\section*{Droplet scaling: temperature chaos and instability in a field}

\textbf{Problem.} For an Ising spin glass that obeys the premises below: (a) bound the stiffness exponent $\theta$; (b) find the probability that a random perturbation overturns a droplet; (c) find the length beyond which a temperature change rearranges the equilibrium state; (d) show that a uniform field makes the glass phase unstable, and find the length at which this happens; (e) evaluate both lengths for a three-dimensional model.

\subsection*{Model and conventions}

Spins $s_i=\pm1$ occupy a hypercubic lattice of dimension $d\ge2$, with the Edwards--Anderson Hamiltonian
\begin{equation}
H=-\sum_{\langle ij\rangle}J_{ij}s_is_j-h\sum_i s_i .
\end{equation}
The nearest-neighbour couplings $J_{ij}$ are quenched, independent Gaussian variables of mean zero and variance $J^2$. Lengths are measured in lattice spacings and $k_B=1$, so the temperature $T$ and the field $h$ are energies and entropies are pure numbers. Angle brackets denote a thermal average, and an overbar denotes an average over the disorder. The scaling forms below are taken to hold for $L\gg1$.

\subsection*{Premises}

\textbf{P1 (two states).} For $h=0$ and $0<T<T_c$ there are two pure states, $\Gamma$ and $-\Gamma$, with local magnetisations $m_i$ and $-m_i$. The label $\Gamma$ is given to either with equal probability. The mean of $m_i^2$ over a large droplet is the Edwards--Anderson parameter $q$, with $0<q\le1$. The glass phase is the regime in which this twofold choice has long range: a region follows the orientation of its surroundings with a probability that tends to one as the region grows.

\textbf{P2 (droplets).} The droplet of size $L$ at a given site is the compact region $D$ of about $L^d$ spins, containing that site, whose reversal costs the least free energy. Reversal changes $m_i$ to $-m_i$ inside $D$ and leaves it unchanged outside. The wall of $D$ cuts $AL^{d_s}$ bonds, with a constant $A$ and $d-1<d_s\le d$. The cost is
\begin{equation}
F_L=\Upsilon L^{\theta}x,\qquad \theta>0,\qquad x\ge0 .
\label{eq:cost}
\end{equation}
The random number $x$ has a bounded, continuous density $\rho(x)$ that is independent of $L$, with $\rho(0)>0$. The stiffness $\Upsilon>0$ is fixed by the normalisation $\overline{x^2}=1$.

\textbf{P3 (one stiffness exponent).} In a cube of side $L$ at $h=0$, the free-energy difference between antiperiodic and periodic boundary conditions along one axis has the root-mean-square value $\Upsilon' L^\theta$, with $\Upsilon'>0$ and the same $\theta$ as in \eqref{eq:cost}.

\textbf{P4 (wall entropy).} The entropy change $S_L$ on reversing a droplet is a sum of one contribution for each wall bond. These contributions are identically distributed, with mean zero and finite variance $\sigma_0^2>0$, and are independent of each other and of $x$.

\textbf{P5 (response and stability).} When $T$ or $h$ is changed, the cost of a droplet is evaluated at fixed shape and to first order in the change. The droplet overturns if its cost becomes negative. The state is called stable against the change if the probability of overturning tends to zero as $L\to\infty$, and unstable otherwise.

\subsection*{(a) The bound on the stiffness exponent}

\textbf{Step 1: symmetry.} Let $B$ be the set of $L^{d-1}$ bonds that cross one plane perpendicular to the chosen axis. Passing from periodic (P) to antiperiodic (AP) boundary conditions amounts to replacing $J_b$ by $-J_b$ for each $b\in B$. Hold all other couplings fixed, and regard the free energy $F=-T\ln Z$ of the periodic cube as a function of the set $J_B$ of couplings in $B$. Then
\begin{equation}
\Delta F(J_B)=F_{\rm AP}-F_{\rm P}=F(-J_B)-F(J_B).
\end{equation}
This function is odd in $J_B$, while the distribution of $J_B$ is even. Its average over $J_B$ therefore vanishes, and its mean square equals its variance.

\textbf{Step 2: sensitivity to one bond.} For a bond $b=\langle ij\rangle$, differentiation of $-T\ln Z$ gives $\partial F_{\rm P}/\partial J_b=-\langle s_is_j\rangle_{\rm P}$. In the antiperiodic cube the bond enters with the opposite sign, so $\partial F_{\rm AP}/\partial J_b=+\langle s_is_j\rangle_{\rm AP}$. Each correlation lies between $-1$ and $1$, and hence
\begin{equation}
\frac{\partial\Delta F}{\partial J_b}=\langle s_is_j\rangle_{\rm AP}+\langle s_is_j\rangle_{\rm P},
\qquad
\left|\frac{\partial\Delta F}{\partial J_b}\right|\le2 .
\label{eq:grad}
\end{equation}

\textbf{Step 3: variance.} The Gaussian Poincar\'e inequality states that a smooth function of independent Gaussian variables of variance $J^2$, with a square-integrable gradient, has a variance of at most $J^2$ times the mean of its squared gradient. At $T>0$ the function $\Delta F$ is smooth, and its gradient is bounded by \eqref{eq:grad}. Thus
\begin{equation}
\overline{(\Delta F)^2}\le J^2\sum_{b\in B}\overline{\left(\frac{\partial\Delta F}{\partial J_b}\right)^2}\le4J^2L^{d-1}.
\end{equation}
The last bound does not depend on the couplings that were held fixed, so it survives the average over them. By P3, $\Upsilon'L^\theta\le2JL^{(d-1)/2}$ for arbitrarily large $L$, which requires
\begin{equation}
\boxed{\theta\le\frac{d-1}{2}} .
\label{eq:bound}
\end{equation}

\subsection*{(b) The probability of overturning a droplet}

\textbf{Step 4: the unperturbed state.} A droplet of cost $F_L$, treated as a two-level system, is thermally reversed with probability $1/(1+e^{F_L/T})$. Average this over $x$ and substitute $z=\Upsilon L^\theta x/T$. Since $\rho$ is bounded and continuous, dominated convergence gives, for large $L$,
\begin{equation}
\int_0^\infty\frac{\rho(x)\,dx}{1+e^{\Upsilon L^\theta x/T}}
\simeq\frac{\rho(0)T}{\Upsilon L^\theta}\int_0^\infty\frac{dz}{1+e^z}
=\frac{\rho(0)\,T\ln2}{\Upsilon L^\theta}.
\end{equation}
This tends to zero because $\theta>0$. A large region of the unperturbed system thus follows its surroundings, as P1 requires.

\textbf{Step 5: reduction to one variable.} Suppose a perturbation adds $-gL^ay$ to the cost, where $g>0$ measures its strength and $y$ is independent of $x$ with the standard Gaussian density $\varphi(y)=e^{-y^2/2}/\sqrt{2\pi}$. Parts (c) and (d) will each produce a term of this form. The new cost is
\begin{equation}
F_L'=\Upsilon L^\theta x-gL^ay=\Upsilon L^\theta(x-uy),
\qquad u=\frac{g}{\Upsilon}L^{a-\theta}.
\label{eq:pert}
\end{equation}
The number $u$ is the ratio of the root-mean-square perturbation to the root-mean-square cost. The droplet overturns when $x<uy$, which needs $y>0$. With the cumulative distribution $R(x)=\int_0^x\rho(x')\,dx'$, the probability of this event is
\begin{equation}
P(u)=\int_0^\infty\varphi(y)\,R(uy)\,dy .
\label{eq:P}
\end{equation}
Because $R$ does not decrease, $P$ does not decrease with $u$.

\textbf{Step 6: weak perturbation.} As $u\to0$, the ratio $R(uy)/u$ tends to $\rho(0)y$ and is bounded by $y$ times the supremum of $\rho$. The limit may therefore be taken under the integral. With $\int_0^\infty y\varphi(y)\,dy=1/\sqrt{2\pi}$,
\begin{equation}
P(u)\simeq\frac{\rho(0)}{\sqrt{2\pi}}\,u\qquad(u\to0).
\label{eq:small}
\end{equation}

\textbf{Step 7: strong perturbation.} The distribution of $y$ is even, so the event $x<u|y|$ has probability $2P(u)$. Its complement, in which the original cost exceeds the magnitude of the perturbation, has probability
\begin{equation}
W(u)=1-2P(u)=\int_0^\infty dx\,\rho(x)\int_{-x/u}^{x/u}\varphi(y)\,dy .
\label{eq:W}
\end{equation}
Since $\varphi\le1/\sqrt{2\pi}$, the inner integral is at most $\sqrt{2/\pi}\,x/u$. The Cauchy--Schwarz inequality and $\overline{x^2}=1$ give $\overline{x}\le1$. Therefore
\begin{equation}
0\le W(u)\le\sqrt{\frac{2}{\pi}}\,\frac{\overline{x}}{u}\le\sqrt{\frac{2}{\pi}}\,\frac1u ,
\label{eq:large}
\end{equation}
and $P(u)\to1/2$ as $u\to\infty$.

\textbf{Step 8: the criterion.} If $a<\theta$, then $u\to0$ as $L\to\infty$, and the state is stable by \eqref{eq:small}. If $a>\theta$, then $u\to\infty$ for any $g>0$, and the state is unstable by \eqref{eq:large}. In the second case we may write
\begin{equation}
u=\left(\frac{L}{\ell}\right)^{a-\theta},
\qquad
\ell=\left(\frac{\Upsilon}{g}\right)^{1/(a-\theta)} .
\label{eq:ell}
\end{equation}
The crossover length $\ell$ is defined by $u=1$. Since $P$ is a function of $L/\ell$, defining the crossover by another fixed value of $P$ between $0$ and $1/2$ would multiply $\ell$ by a constant and leave its exponent unchanged.

\textbf{Step 9: a closed form.} The half-Gaussian density $\rho(x)=\sqrt{2/\pi}\,e^{-x^2/2}$ meets the conditions of P2. For it, $x=|X|$ with $X$ a standard Gaussian variable, and the joint density of $(X,y)$ is invariant under rotations of the plane. The event $|X|<uy$ is a wedge about the positive $y$ axis with opening angle $2\arctan u$. Its probability is this angle divided by $2\pi$:
\begin{equation}
P(u)=\frac1\pi\arctan u .
\label{eq:atan}
\end{equation}
For small $u$ this gives $u/\pi$, in agreement with \eqref{eq:small}. For large $u$ it gives $W\simeq2/(\pi u)$, which is the first bound in \eqref{eq:large} with $\overline{x}=\sqrt{2/\pi}$. At the crossover length, $P(1)=1/4$.

\subsection*{(c) Temperature chaos}

\textbf{Step 10: the entropy of a droplet.} By P2 and P4, $S_L$ is a sum of $AL^{d_s}$ independent terms of mean zero. Their variances add, and for large $L$ the central limit theorem gives
\begin{equation}
S_L=\sigma L^{d_s/2}y,\qquad \sigma=\sigma_0\sqrt A ,
\label{eq:S}
\end{equation}
where $y$ is a standard Gaussian variable independent of $x$. Define the chaos exponent $\zeta$ as the difference between the growth exponents of entropy and free energy. The bound \eqref{eq:bound} and the premise $d_s>d-1$ make it positive:
\begin{equation}
\zeta=\frac{d_s}{2}-\theta\ge\frac{d_s-(d-1)}{2}>0 .
\label{eq:zeta}
\end{equation}

\textbf{Step 11: cancellation of energy and entropy.} The energy of the droplet is $E_L=F_L+TS_L$. The cross term in its mean square vanishes, because $y$ has mean zero and is independent of $x$. Hence
\begin{equation}
\overline{E_L^2}=\Upsilon^2L^{2\theta}+T^2\sigma^2L^{d_s}
=T^2\sigma^2L^{d_s}\left[1+\left(\frac{\Upsilon}{T\sigma}\right)^2L^{-2\zeta}\right].
\end{equation}
The bracket tends to one. Both $E_L$ and $TS_L$ thus grow as $L^{d_s/2}$, and their difference $F_L$ is smaller by a factor proportional to $L^{-\zeta}$.

\textbf{Step 12: changing the temperature.} At fixed shape, $S_L=-\partial F_L/\partial T$. By P5 and \eqref{eq:S}, the cost at $T+\delta T$ is
\begin{equation}
F_L(T+\delta T)=F_L-\delta T\,S_L=\Upsilon L^\theta x-\sigma\,\delta T\,L^{d_s/2}y ,
\label{eq:FT}
\end{equation}
with $\Upsilon$ and $\sigma$ taken at $T$. The sign of $\delta T$ can be absorbed in $y$, whose distribution is even. This is the form \eqref{eq:pert} with $g=\sigma|\delta T|$ and $a=d_s/2$, so that $a-\theta=\zeta>0$. Equation \eqref{eq:ell} then gives $u_T=(L/L_*)^\zeta$, with
\begin{equation}
\boxed{L_*=\left(\frac{\Upsilon}{\sigma|\delta T|}\right)^{1/\zeta},\qquad \zeta=\frac{d_s}{2}-\theta } .
\label{eq:Lstar}
\end{equation}

\textbf{Step 13: loss of correlation between the two temperatures.} Take a site $i$ inside the droplet and a site $j$ outside it. The droplet multiplies the product $m_im_j$ by $-1$ if it overturns and by $+1$ if it does not. The disorder average of this factor is $(1-P)-P=W(u_T)$. Equations \eqref{eq:small} and \eqref{eq:large} give
\begin{equation}
W\simeq1-\sqrt{\frac2\pi}\,\rho(0)\left(\frac{L}{L_*}\right)^{\zeta}\quad(L\ll L_*),
\qquad
W\le\sqrt{\frac2\pi}\left(\frac{L_*}{L}\right)^{\zeta}.
\end{equation}
Well below $L_*$, the relative orientation of a droplet and its surroundings is the same at both temperatures with probability close to one. Well above $L_*$, it is kept or reversed with probabilities that both approach $1/2$. The two limits therefore do not commute:
\begin{equation}
\lim_{L\to\infty}\,\lim_{\delta T\to0}W=1,
\qquad
\lim_{\delta T\to0}\,\lim_{L\to\infty}W=0 .
\end{equation}
This is temperature chaos: an arbitrarily small nonzero $\delta T$ rearranges the state on lengths beyond $L_*$.

At $h=0$ the Hamiltonian is invariant under reversal of all spins, so the cost \eqref{eq:FT} is the same in $\Gamma$ and in $-\Gamma$. A droplet that overturns in one state also overturns in the other. The rearranged states are again opposite to each other, and the twofold choice of P1 persists at $T+\delta T$.

\subsection*{(d) Instability in a uniform field}

\textbf{Step 14: the magnetisation of a droplet.} Let $M_L=\sum_{i\in D}m_i$ be the magnetisation of the region $D$ in the state $\Gamma$ at $h=0$. For any choice of signs $\epsilon_i=\pm1$, the gauge transformation
\begin{equation}
s_i\to\epsilon_is_i,\qquad J_{ij}\to\epsilon_i\epsilon_jJ_{ij}
\end{equation}
leaves both the zero-field Hamiltonian and the distribution of the couplings unchanged. It preserves the shape of $D$, the cost $F_L$ and each magnitude $|m_i|$, while it sends $m_i$ to $\epsilon_im_i$. All patterns of signs of the $m_i$ are therefore equally probable at given $D$, $F_L$ and $|m_i|$. In the average over these patterns, terms linear in $m_i$ and cross terms $m_im_j$ with $i\ne j$ vanish. With P1,
\begin{equation}
\overline{M_L}=0,\qquad \overline{M_L^2}=\overline{\sum_{i\in D}m_i^2}=qL^d .
\end{equation}
The terms of $M_L$ have independent signs and are bounded by one, and their total variance diverges with $L$. Lindeberg's condition for the central limit theorem is thus met, and for large $L$
\begin{equation}
M_L=\sqrt q\,L^{d/2}y',
\end{equation}
where $y'$ is a standard Gaussian variable independent of $x$.

\textbf{Step 15: the cost in a field.} The derivative of a free energy with respect to $h$ is minus the magnetisation. To first order, the field contributes $-hM_L$ to the free energy of the unreversed region and $+hM_L$ to that of the reversed region. The contribution of the outside is the same in both cases by P2. The cost of reversal in $\Gamma$ becomes
\begin{equation}
F_L(h)=F_L+2hM_L=\Upsilon L^\theta x+2h\sqrt q\,L^{d/2}y' .
\label{eq:Fh}
\end{equation}
With $y=-\mathrm{sgn}(h)\,y'$ this is the form \eqref{eq:pert}, now with $g=2\sqrt q\,|h|$ and $a=d/2$. By \eqref{eq:bound},
\begin{equation}
\zeta_h=\frac d2-\theta\ge\frac d2-\frac{d-1}{2}=\frac12>0 .
\label{eq:zetah}
\end{equation}
Step 8 shows that $\Gamma$ is unstable for any $h\ne0$. Equation \eqref{eq:ell} gives $u_h=(L/L_h)^{\zeta_h}$, with
\begin{equation}
\boxed{L_h=\left(\frac{\Upsilon}{2\sqrt q\,|h|}\right)^{2/(d-2\theta)}} .
\label{eq:Lh}
\end{equation}
Since $0<\theta\le(d-1)/2$, the exponent $2/(d-2\theta)$ is larger than $2/d$ and at most $2$.

\textbf{Step 16: loss of the glass phase.} To decide whether the twofold choice survives, compare the two possible surroundings of the same region. In $-\Gamma$ the magnetisation of $D$ is $-M_L$, so the costs of reversal in $\Gamma$ and in $-\Gamma$ are $F_L+2hM_L$ and $F_L-2hM_L$ respectively. There are two cases.

If $2|hM_L|<F_L$, both costs are positive, and the region follows its surroundings in either state.

If $2|hM_L|>F_L$, one cost is negative and the other is positive. The region overturns in the state in which its magnetisation opposes the field, and stays as it is in the other. It ends with its magnetisation along the field in both surroundings, and so carries no information about them.

The probability that the region follows its surroundings is the probability of the first case, which is $W(u_h)$ by \eqref{eq:W}. From \eqref{eq:large},
\begin{equation}
W(u_h)\le\sqrt{\frac2\pi}\left(\frac{L_h}{L}\right)^{d/2-\theta}\longrightarrow0
\qquad(L\to\infty).
\end{equation}
The glass phase of P1 requires this probability to tend to one. Under P1--P5, any nonzero uniform field therefore destroys that phase. The zero-field order persists on lengths $L\ll L_h$, where $W$ is close to one by \eqref{eq:small}, and is lost beyond $L_h$.

\textbf{Range of validity.} Equations \eqref{eq:Lstar} and \eqref{eq:Lh} rest on P1--P5, with $T$ and $T+\delta T$ both between $0$ and $T_c$. The scaling forms and the central limit theorem were used for large droplets, so we need $L_*\gg1$ and $L_h\gg1$. These conditions hold in the limits $\sigma|\delta T|/\Upsilon\to0$ and $2\sqrt q\,|h|/\Upsilon\to0$.

\subsection*{(e) Numerical illustration}

Take the Edwards--Anderson model in $d=3$ with the assumed exponents $\theta=0.22$ and $d_s=2.6$. They satisfy $0<\theta\le1$ and $2<d_s\le3$, as \eqref{eq:bound} and P2 require. Assume also the half-Gaussian density of Step 9 and the amplitudes $\Upsilon/J=1$, $\sigma=0.5$ and $q=0.5$ at the starting temperature. The numbers that follow belong to this model with these assumed parameters.

Equations \eqref{eq:zeta} and \eqref{eq:zetah} give
\begin{equation}
\zeta=1.08,\qquad \frac1\zeta=0.926,\qquad
\zeta_h=1.28,\qquad \frac{2}{d-2\theta}=0.781.
\end{equation}
Apply separately a temperature change $\delta T/J=0.01$ and a field $h/J=0.01$. The ratios that enter \eqref{eq:Lstar} and \eqref{eq:Lh} are $\Upsilon/(\sigma|\delta T|)=200$ and $\Upsilon/(2\sqrt q\,|h|)=70.7$. Raising them to the powers $1/\zeta$ and $2/(d-2\theta)$ gives, in lattice spacings,
\begin{equation}
L_*=135,\qquad L_h=27.9.
\end{equation}
Halving $\delta T$ multiplies $L_*$ by 1.90, and halving $h$ multiplies $L_h$ by 1.72. The overturning probabilities follow from \eqref{eq:atan}:

\begin{center}
\begin{tabular}{rcccc}
\hline
$L$ & $u_T$ & $P(u_T)$ & $u_h$ & $P(u_h)$\\
\hline
8 & 0.0472 & 0.0150 & 0.203 & 0.0636\\
64 & 0.446 & 0.134 & 2.90 & 0.394\\
512 & 4.22 & 0.426 & 41.5 & 0.492\\
\hline
\end{tabular}
\end{center}

Droplets of size $L=8$ lie below both crossover lengths, and each perturbation overturns fewer than one in ten of them. The size $L=64$ lies between $L_h$ and $L_*$, so the overturning probability exceeds $1/4$ for the field and is below $1/4$ for the temperature change. The size $L=512$ lies beyond both lengths. There the correlation between the droplet orientations at the two temperatures has fallen to $W(u_T)=0.148$, and the probability that a region in the field follows its surroundings has fallen to $W(u_h)=0.0153$.

The overturning probability $P$ of \eqref{eq:atan} is plotted against the droplet size $L$ for the temperature change $\delta T/J=0.01$ and for the field $h/J=0.01$, with the exponents and amplitudes assumed above. Each curve passes through $1/4$ at its crossover length, $L_h=27.9$ for the field and $L_*=135$ for the temperature change, and approaches $1/2$, where the droplet keeps no memory of its original orientation. On the logarithmic scale of $L$ the crossover in the field is slightly sharper, because $\zeta_h=1.28$ exceeds $\zeta=1.08$.

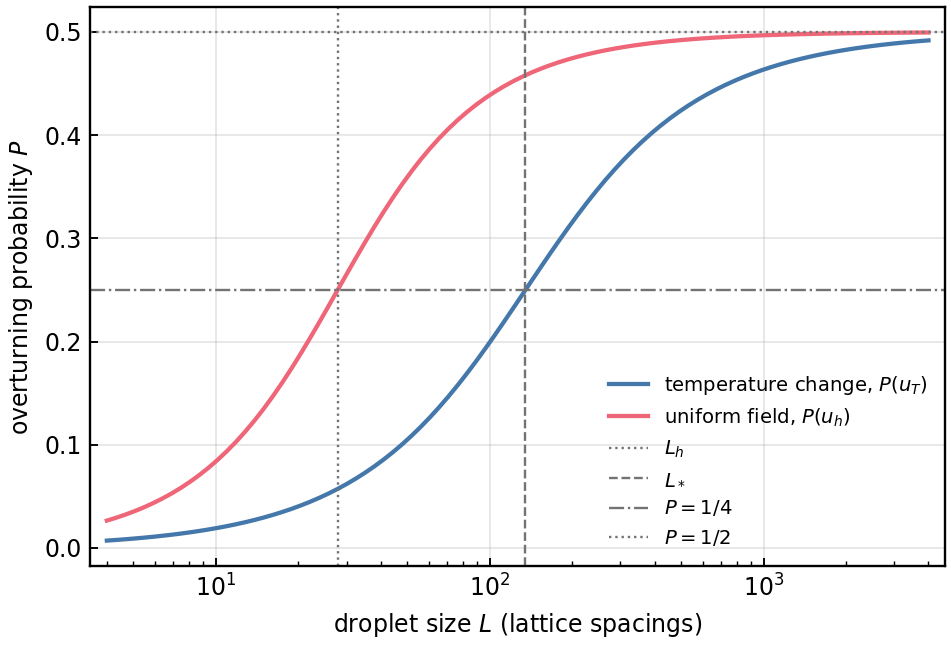

